Margin comments: carrier lifetime and doping from the luminescence of a GaN epilayer

[The readings] The values are made up for this exercise and rounded as data are. Two short pulses excite the same n-type GaN layer. The strong pulse creates the excess density Δn₀ = (10¹⁷ ± 10¹⁶) cm⁻³, the weak one Δn₀/r with r = 10, taken as free of error. Just after the pulses:
– ratio of emission intensities, strong to weak: Q = 41 ± 1
– decay time after the strong pulse: T_s = (1.09 ± 0.02) ns
– decay time after the weak pulse: T_w = (1.52 ± 0.03) ns
Errors are independent standard uncertainties u, carried to first order. Sought are the equilibrium electron density N and the carrier lifetime τ; T_w is held back as a check.

[Why a product?] With equal excess densities Δn of electrons and holes and equilibrium hole density p₀, the emission above equilibrium is
I ∝ (N + Δn)(p₀ + Δn) − Np₀ = Δn(Δn + N + p₀).
The model drops p₀, takes Δn as uniform, and keeps the emission coefficient and the light collection fixed.

[Which decay time?] The instantaneous one, T = −I/(dI/dt). The model lets Δn decay by the constant nonradiative lifetime alone, dΔn/dt = −Δn/τ. Differentiating ln I = ln Δn + ln(Δn + N) + constant gives
1/T = (1/τ)[1 + Δn/(Δn + N)].
With z = Δn/N this is T = τ(1 + z)/(1 + 2z), which tends to τ for z → 0 and to τ/2 for z → ∞.

[Why not use the two decay times alone?] From here on z = Δn₀/N belongs to the strong pulse. Then
T_w/T_s = (1 + 2z)(r + z)/[(1 + z)(r + 2z)],
which is unchanged when z is replaced by r/(2z). Unless z = √(r/2), where the two values coincide, two different lifetimes therefore fit the same pair. The intensities decide between them.

[Solving for z] Q = z(z + 1)/[(z/r)(z/r + 1)] = r²(z + 1)/(z + r), hence
z = r(Q − r)/(r² − Q), for r < Q < r².
The data give z = 5.25. The partner value r/(2z) = 0.952 would require Q = 17.8, which the reading rejects.

The ratio T_w/T_s rises to a single maximum and falls again, so that z = 5.25 and its partner 0.952 lie at the same height on opposite sides of it. The curve gives this ratio as a function of z for r = 10, with the two solutions marked.

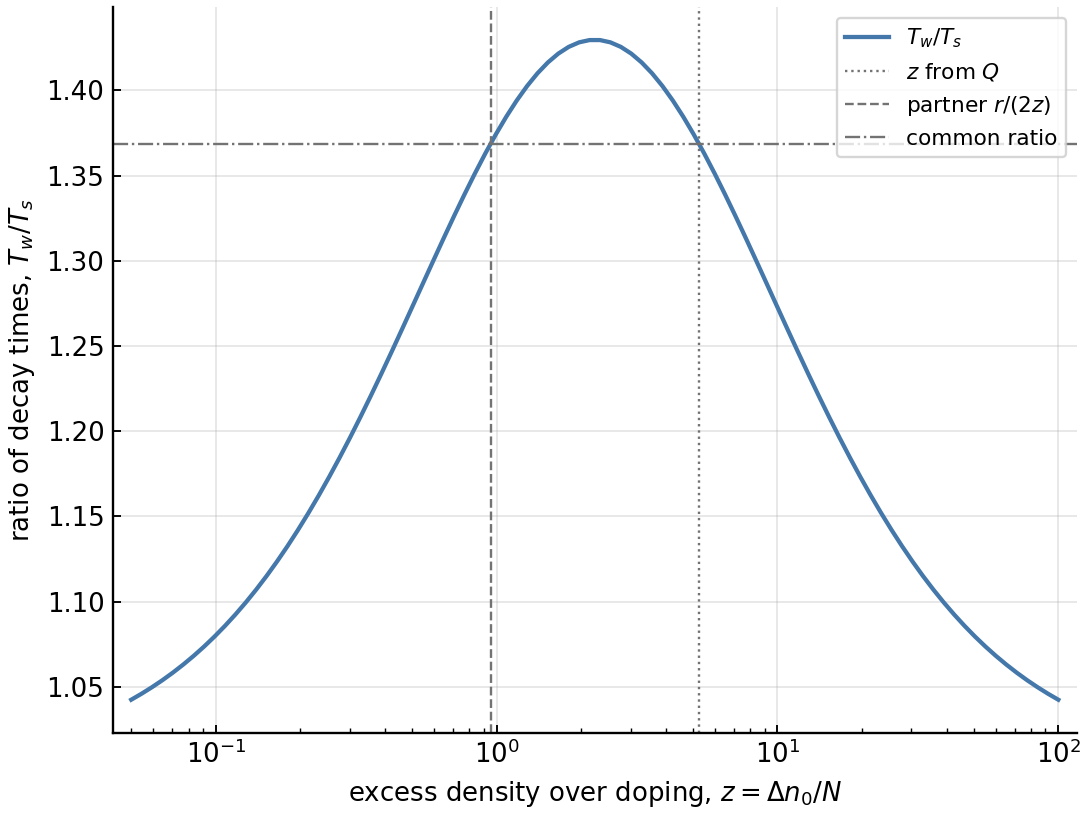

[The parameters]
N = Δn₀/z = 1.90 × 10¹⁶ cm⁻³
τ = T_s(1 + 2z)/(1 + z) = 2.01 ns

[How errors carry through] Differentiating ln z with respect to Q:
u(z)/z = r(r − 1)u(Q)/[(Q − r)(r² − Q)] = 0.049.
Since ln N = ln Δn₀ − ln z,
[u(N)/N]² = [u(Δn₀)/Δn₀]² + [u(z)/z]², so u(N) = 2.1 × 10¹⁵ cm⁻³.
For τ, a relative error of z is multiplied by
S(z) = d ln τ/d ln z = z/[(1 + z)(1 + 2z)] = 1/(3 + 2z + 1/z).
Because 2z + 1/z ≥ 2√2, S never exceeds 3 − 2√2 = 0.172. Here S = 0.073, and
[u(τ)/τ]² = [u(T_s)/T_s]² + [S u(z)/z]², so u(τ) = 0.038 ns.
The reading of T_s contributes more to this than Q does.

[The check] The inferred z and T_s predict T_w = 1.49 ns. The relative error of z enters this prediction with the factor S(z) − S(z/r); together with the error of T_s this gives an uncertainty of 0.028 ns. The reading differs from the prediction by 0.028 ns, less than the combined uncertainty of 0.041 ns, so the data are consistent with one constant τ.